Dear colleague,

Three readings suffice to infer the spin-wave speed $c$ and damping $\alpha$ of a model CuMnAs track, and to test the model. They are made for this exercise and rounded. Each displacement $s$ of a 180-degree wall covers 1 ns of steady motion within a current pulse of density $j$.

\begin{center}
\begin{tabular}{ccc}
Pulse & $j$ (A/$\mu$m$^2$) & $s$ ($\mu$m)\\
1 & 0.1 & 6.6\\
2 & 0.4 & 16.3\\
3 & 0.2 & 11.5
\end{tabular}
\end{center}

The displacements have independent standard errors of 0.1 $\mu$m; times and currents are taken as exact. The N\'eel field is $B_N=bj$, with an assumed $b=$ 0.02 T\,$\mu$m$^2$/A. The rest width parameter is an assumed $\Delta_0=$ 20 nm, and $\gamma=e/m_e$ (that is, $g=2$).

\textbf{Problem.} Infer $c$ and $\alpha$ from pulses 1 and 2, with errors, then predict pulse 3.

\textbf{Model.} The N\'eel vector turns in one plane, at angle $\theta(x,t)$ to the easy axis. The sublattices, each of magnetisation $M$, feel fields $\pm B_N$ along that axis. Canting is small, the parameters are the same in all pulses, and $B_N<K/M$ keeps both domains locally stable. The Lagrangian density and Rayleigh function are
\begin{equation}
\mathcal L=\frac{A}{c^2}\theta_t^2-A\theta_x^2-K\sin^2\theta+2MB_N\cos\theta,\qquad
\mathcal R=\frac{\alpha M}{\gamma}\theta_t^2 .
\end{equation}
With $\Delta_0^2=A/K$ they give
\begin{equation}
\frac{\theta_{tt}}{c^2}-\theta_{xx}+\frac{\sin\theta\cos\theta}{\Delta_0^2}
+\frac{M}{A}\left(B_N\sin\theta+\frac{\alpha}{\gamma}\theta_t\right)=0 .
\end{equation}
Insert $\theta=2\arctan e^{(x-vt)/\Delta}$, for which $\theta_x=\sin\theta/\Delta$ and $\theta_t=-v\sin\theta/\Delta$. The coefficients of $\sin\theta\cos\theta$ and $\sin\theta$ vanish if
\begin{equation}
\Delta=\Delta_0\sqrt{1-v^2/c^2},\qquad v=\gamma B_N\Delta/\alpha .
\end{equation}
Eliminating $\Delta$, with $v_0=\gamma B_N\Delta_0/\alpha$, gives
\begin{equation}
\frac1{v^2}=\frac1{v_0^2}+\frac1{c^2},\qquad
v=\frac{v_0}{\sqrt{1+v_0^2/c^2}} .
\label{speed}
\end{equation}

\textbf{Inversion.} Let $u$ be $v_0$ in pulse 1 and $r=j_2/j_1$, so that $v_0=ru$ in pulse 2. Solving (\ref{speed}) for the two pulses yields
\begin{equation}
\frac1{c^2}=\frac{r^2/v_2^2-1/v_1^2}{r^2-1},\qquad
\frac1{u^2}=\frac{r^2}{r^2-1}\left(\frac1{v_1^2}-\frac1{v_2^2}\right).
\end{equation}
The speeds $v_1=$ 6.6 km/s and $v_2=$ 16.3 km/s give $c=$ 20.1 km/s and $u=$ 6.99 km/s. Hence $\alpha=\gamma bj_1\Delta_0/u=$ 0.00101.

\textbf{Errors.} To first order,
\begin{equation}
dc=\frac{c^3}{r^2-1}\left(\frac{r^2dv_2}{v_2^3}-\frac{dv_1}{v_1^3}\right),\quad
du=\frac{r^2u^3}{r^2-1}\left(\frac{dv_1}{v_1^3}-\frac{dv_2}{v_2^3}\right).
\end{equation}
Adding the independent contributions in quadrature gives standard errors of 0.3 km/s for $c$ and 0.13 km/s for $u$. At fixed $b$ and $\Delta_0$, $\sigma_\alpha/\alpha=\sigma_u/u$, so $\sigma_\alpha=$ 0.00002. Since $\alpha\propto b\Delta_0$, a fractional error in either assumed value passes unchanged into $\alpha$; $c$ is unaffected.

The contraction in pulse 2, $q=\Delta/\Delta_0=v_2/(ru)$, also needs neither assumed value:
\begin{equation}
q=\sqrt{\frac{v_2^2/v_1^2-1}{r^2-1}},\qquad
dq=\frac{v_2^2/v_1^2}{(r^2-1)q}\left(\frac{dv_2}{v_2}-\frac{dv_1}{v_1}\right).
\end{equation}
Thus $q=$ 0.583 with standard error 0.011.

\textbf{Test.} For pulse 3, $v_0=uj_3/j_1$, and (\ref{speed}) predicts a displacement of 11.47 $\mu$m. It differs from the reading by less than the reading's standard error, so the third pulse is consistent with the model.

The wall speed $v$ is plotted against the current density $j$, with $c=$ 20.1 km/s and $u=$ 6.99 km/s held fixed at the values inferred from pulses 1 and 2. The model curve passes through these two readings by construction, and the reading of pulse 3 lies close to it. With growing current the curve falls increasingly below the straight line $v_0$ and stays below $c$.

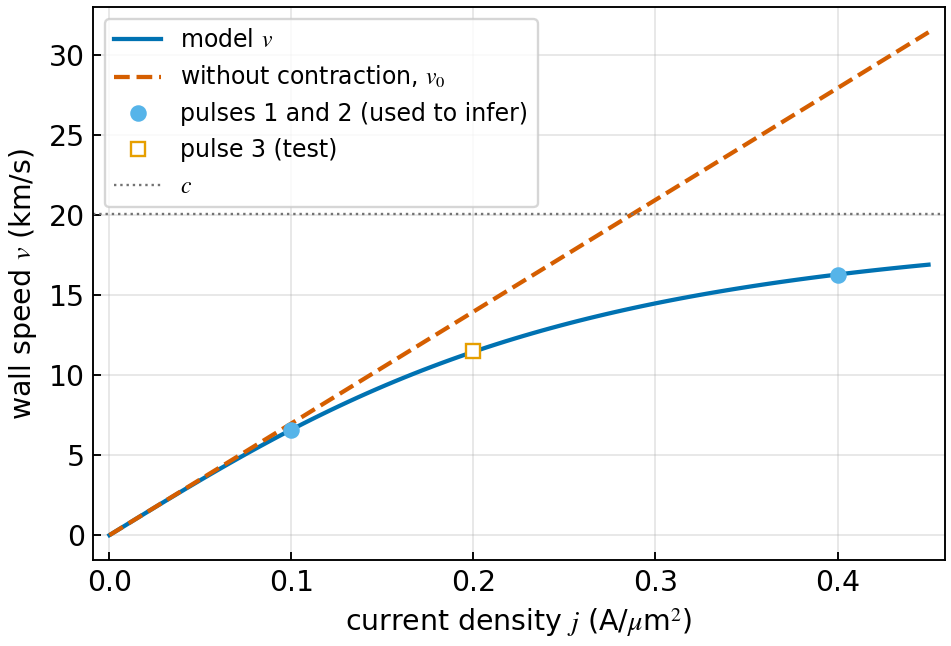

